\section*{The reduced Hamiltonian and the assumption of a clamped nucleus}

\subsection*{Statement}

Consider $N\ge 2$ nonrelativistic electrons and a point nucleus of charge $Z$, in Hartree atomic units. With the nucleus clamped at the origin, the Hamiltonian is
\begin{equation}\label{eq:H}
H=T+V=\sum_i h_i+\sum_{i<j}\frac{1}{r_{ij}},\qquad h=\frac{p^2}{2}-\frac{Z}{r},
\end{equation}
where $T$ is the kinetic energy and $V$ the total Coulomb energy. For a normalised antisymmetric state $\Psi$ of finite kinetic energy, define the two- and one-electron reduced density matrices by
\begin{equation}
\Gamma=N(N-1)\,\mathrm{Tr}_{3\ldots N}|\Psi\rangle\langle\Psi|,\qquad
\gamma=\frac{\mathrm{Tr}_2\,\Gamma}{N-1}.
\end{equation}
Traces include spin, and $\mathrm{Tr}\,\Gamma=N(N-1)$. With $V_{ee}=\frac12\mathrm{Tr}(r_{12}^{-1}\Gamma)$, the energy is a linear functional of $\Gamma$:
\begin{equation}\label{eq:E}
E=\mathrm{Tr}(h\gamma)+V_{ee}=\tfrac12\mathrm{Tr}(K\Gamma),\qquad
K=\frac{h_1+h_2}{N-1}+\frac{1}{r_{12}}.
\end{equation}
Let $k_0$ be the bottom of the spectrum of the reduced Hamiltonian $K$ on antisymmetric two-electron functions, and $E_0$ the ground-state energy of $H$. Minimising \eqref{eq:E} over all positive, antisymmetric $\Gamma$ of trace $N(N-1)$ gives the lower bound
\begin{equation}\label{eq:bound}
\tfrac12N(N-1)\,k_0\le E_0,
\end{equation}
with equality for $N=2$.

Now drop the clamping. Give the nucleus the mass $M$, put $\lambda=1/M$ and $\mu=1/(1+\lambda)$, and let $E_\lambda$ be the ground-state energy with the centre-of-mass motion removed. Three statements hold.

(i) With electron positions measured from the nucleus, the formula $E=\frac12\mathrm{Tr}(K\Gamma)$, the bound \eqref{eq:bound} and its equality for $N=2$ carry over when $K$ is replaced by
\begin{equation}\label{eq:Kl}
K_\lambda=K+\lambda\left[\frac{p_1^2+p_2^2}{2(N-1)}+\mathbf p_1\cdot\mathbf p_2\right].
\end{equation}

(ii) If $E_0$ is an isolated nondegenerate eigenvalue with two-electron density matrix $\Gamma_0$, then $E_\lambda=E_0+\delta E+O(\lambda^2)$, where
\begin{equation}\label{eq:dE}
\delta E=\lambda\,(-E_0+C),\qquad
C=\tfrac12\mathrm{Tr}(\mathbf p_1\cdot\mathbf p_2\,\Gamma_0).
\end{equation}
The first term is the reduced-mass correction and the second the mass polarisation.

(iii) For every $\lambda>0$,
\begin{equation}\label{eq:window}
0\le E_\lambda-E_0\le\frac{N\lambda}{1+N\lambda}\,|E_0|.
\end{equation}

For H$^-$, the variational model below, with one assumed scale parameter, gives $\delta E=8.3$~meV.

\subsection*{Proof for the clamped nucleus}

Each electron belongs to $N-1$ pairs, so \eqref{eq:H} can be written as $H=\sum_{i<j}K_{ij}$. By antisymmetry, all $N(N-1)/2$ terms have the same expectation value, $\mathrm{Tr}(K\Gamma)/[N(N-1)]$. Their sum is $\frac12\mathrm{Tr}(K\Gamma)$, and tracing over the second electron turns its one-electron part into $\mathrm{Tr}(h\gamma)$. This proves \eqref{eq:E}.

A positive antisymmetric $\Gamma$ of the given trace has the expansion $\sum_a g_a|\phi_a\rangle\langle\phi_a|$, with normalised antisymmetric $\phi_a$, $g_a\ge0$ and $\sum_a g_a=N(N-1)$. Since $\langle\phi_a|K|\phi_a\rangle\ge k_0$, the infimum of \eqref{eq:E} is $N(N-1)k_0/2$, approached by putting all the weight at the bottom of the spectrum. The set searched contains every $\Gamma$ that derives from an $N$-electron state, which proves \eqref{eq:bound}. For $N=2$, $K=H$ and hence $k_0=E_0$.

The clamping enters at one place, the Hamiltonian \eqref{eq:H}, which omits the kinetic energy of the nucleus and treats its attraction as a fixed external potential. The later steps use no property of $H$ beyond its being a symmetric sum of one- and two-electron terms. It remains to see whether nuclear motion preserves that form.

\subsection*{Proof for the moving nucleus}

Let $\mathbf R,\boldsymbol\Pi$ be the laboratory position and momentum of the nucleus, and $\boldsymbol\xi_i,\boldsymbol\pi_i$ those of the electrons. Introduce $\mathbf r_i=\boldsymbol\xi_i-\mathbf R$ and the centre of mass $(M\mathbf R+\sum_i\boldsymbol\xi_i)/(M+N)$, with conjugate momenta $\mathbf p_i$ and $\mathbf P$. The chain rule gives
\begin{equation}
\boldsymbol\pi_i=\mathbf p_i+\frac{\mathbf P}{M+N},\qquad
\boldsymbol\Pi=-\sum_i\mathbf p_i+\frac{M\,\mathbf P}{M+N}.
\end{equation}
In the kinetic energy the terms in $\mathbf P\cdot\mathbf p_i$ cancel:
\begin{equation}
\frac{\Pi^2}{2M}+\sum_i\frac{\pi_i^2}{2}=\frac{P^2}{2(M+N)}+T+\lambda B,\qquad
B=\frac12\Big(\sum_i\mathbf p_i\Big)^2.
\end{equation}
The Coulomb energy depends on the $\mathbf r_i$ alone. Removing the free motion of the centre of mass therefore leaves
\begin{equation}\label{eq:Hl}
H_\lambda=H+\lambda B=(1+\lambda)\,T+V+\lambda W,\qquad
W=B-T=\sum_{i<j}\mathbf p_i\cdot\mathbf p_j .
\end{equation}
Permuting electrons permutes the $\mathbf r_i$ and leaves the centre of mass unchanged, so the internal state is still antisymmetric. The recoil $\lambda B$ consists of the one-electron term $\lambda T$, which is shared among $N-1$ pairs, and the pair term $\lambda W$. Thus $H_\lambda=\sum_{i<j}(K_\lambda)_{ij}$ with $K_\lambda$ from \eqref{eq:Kl}, and the preceding proof gives (i).

The Cauchy--Schwarz inequality in momentum space gives $0\le B\le NT$, so that
\begin{equation}
H\le H_\lambda\le(1+N\lambda)\,T+V.
\end{equation}
Stretching all lengths by a factor $a$ turns $aT+V$ into $H/a$. The variational principle then yields $E_0\le E_\lambda\le E_0/(1+N\lambda)$, which is (iii) because $E_0<0$.

For (ii), substitute $\mathbf r_i\to\mathbf r_i/\mu$ and $\mathbf p_i\to\mu\mathbf p_i$ in \eqref{eq:Hl}. The Hamiltonian becomes $\mu(H+\lambda\mu W)$, so
\begin{equation}\label{eq:scale}
E_\lambda=\mu\,\varepsilon(\lambda\mu),
\end{equation}
where $\varepsilon(\eta)$ is the lowest eigenvalue of $H+\eta W$. Since $-T\le W\le(N-1)T$, the perturbation is form-bounded relative to $H$, and by the Kato--Rellich perturbation theory an isolated nondegenerate eigenvalue is analytic near $\eta=0$. The Hellmann--Feynman theorem gives $\varepsilon'(0)=\langle W\rangle=C$. Inserting $\varepsilon=E_0+\eta C+O(\eta^2)$ and $\mu=1-\lambda+O(\lambda^2)$ into \eqref{eq:scale} proves \eqref{eq:dE}.

\subsection*{Size of the correction in H$^-$}

Here $N=2$, $Z=1$, and the nucleus is a proton, $M=1836.15$. Omitting the electron repulsion shows that $E_0\ge-1$. By \eqref{eq:window}, the shift therefore lies between zero and 29.6~meV, whatever the wave function.

By the Hunziker--van Winter--Zhislin theorem the continuum of $H$ begins at $-1/2$. The trial energies found below lie under this threshold, so $E_0$ is isolated. The spatial ground state $\psi$ of such a Schr\"odinger operator is nondegenerate and positive, hence rotationally invariant and symmetric in the electrons. It combines with the spin singlet, and (ii) applies.

For a product $\psi=\varphi(\mathbf r_1)\varphi(\mathbf r_2)$ with real $\varphi$, $C=|\int\varphi\nabla\varphi\,d^3r|^2=0$. A nonzero mass polarisation thus requires a correlated function. Use the coordinates $s=r_1+r_2$, $t=r_1-r_2$, $u=r_{12}$, in which $\psi$ is even in $t$. With subscripts for partial derivatives and $\hat{\mathbf u}=(\mathbf r_1-\mathbf r_2)/u$,
\begin{equation}
\nabla_1\psi=(\psi_s+\psi_t)\,\hat{\mathbf r}_1+\psi_u\hat{\mathbf u},\qquad
\nabla_2\psi=(\psi_s-\psi_t)\,\hat{\mathbf r}_2-\psi_u\hat{\mathbf u}.
\end{equation}
The volume element is proportional to $w=u(s^2-t^2)$. Write $\int$ for $\int_0^\infty ds\int_0^s du\int_0^u dt$. The law of cosines supplies the products of the unit vectors, and, up to a common factor,
\begin{equation}
\begin{aligned}
\langle\psi|\psi\rangle&=\int w\,\psi^2,\\
\langle\psi|V|\psi\rangle&=\int(s^2-t^2-4Zsu)\,\psi^2,\\
\langle\psi|T|\psi\rangle&=\int\big[w(\psi_s^2+\psi_t^2+\psi_u^2)+2s(u^2-t^2)\psi_s\psi_u+2t(s^2-u^2)\psi_t\psi_u\big],\\
\langle\psi|B|\psi\rangle&=\int 2u\big[(s^2-u^2)\psi_s^2+(u^2-t^2)\psi_t^2\big].
\end{aligned}
\end{equation}
As a model, expand $\psi$ in the functions
\begin{equation}
s^d\,(u/s)^n\,(t/s)^m\,e^{-\kappa s/2},
\end{equation}
with an assumed scale $\kappa=1.4$ and $n=0,1,2$. The smaller basis has $d=0,\ldots,3$ and $m=0,2$; the larger has $d=0,\ldots,4$ and $m=0,2,4$. Every matrix element is a sum of convergent integrals
\begin{equation}
\int e^{-\kappa s}s^a t^b u^c=\frac{(a+b+c+2)!}{(b+1)(b+c+2)\,\kappa^{a+b+c+3}}.
\end{equation}
The lowest Ritz eigenvalue of $H+\eta W$ in each basis gives the model's $E_0$ as its value at $\eta=0$ and the model's $C$ as its slope there:

\begin{center}
\begin{tabular}{cccc}
\hline
Functions & $E_0=k_0$ (a.u.) & $C$ (a.u.) & $\delta E$ (meV)\\
\hline
24 & $-0.52698$ & $0.0361$ & $8.35$\\
45 & $-0.52771$ & $0.0331$ & $8.31$\\
\hline
\end{tabular}
\end{center}

In the larger basis, $\delta E$ is 0.058\% of $|E_0|$. The reduced mass contributes 7.82~meV and the mass polarisation 0.49~meV, less than a tenth of the total. Solving the Ritz problem for $H_\lambda$ itself, with $\kappa$ replaced by $\mu\kappa$ so that the basis follows the scaling in \eqref{eq:scale}, gives the remainder $E_\lambda-E_0-\delta E=-0.0053$~meV.

The clamped value $k_0$ thus remains a lower bound for the ion with a moving proton, but lies below its energy by $\delta E$ to first order. The lowest eigenvalue of $K_\lambda$ restores the equality.

A plateau at the first-order value $-E_0+C=15.3$~eV extends well past the proton's mass ratio when $(E_\lambda-E_0)/\lambda$ is plotted against $\lambda$, for $Z=1$ in the larger basis with the scale $\mu\kappa$ and $\kappa=1.4$. Its small height above the curve for the reduced mass alone is the mass polarisation $C$. For a much lighter nucleus the Ritz result falls below the plateau and stays under the upper bound \eqref{eq:window}, evaluated with the model's $E_0$, whereas the first-order value violates that bound beyond $\lambda=0.44$.

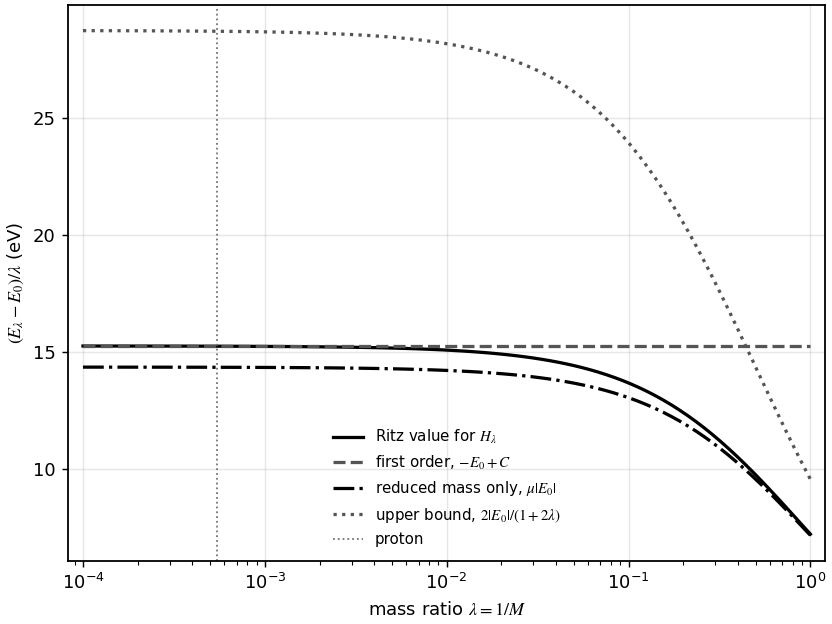

The same scaling puts the hydrogen atom at $-\mu/2$. The energy needed to detach one electron is $A_\lambda=-\mu/2-E_\lambda$, and \eqref{eq:dE} gives
\begin{equation}
A_\lambda=A_0-\lambda\,(A_0+C)+O(\lambda^2),\qquad A_0=-\tfrac12-E_0 .
\end{equation}
In the larger basis $A_0=0.75$~eV, and nuclear motion lowers it by 0.90~meV. Most of the reduced-mass correction cancels between ion and atom, leaving 0.41~meV. The mass polarisation has no counterpart in the one-electron atom, and its 0.49~meV is the larger part of the change in the detachment energy.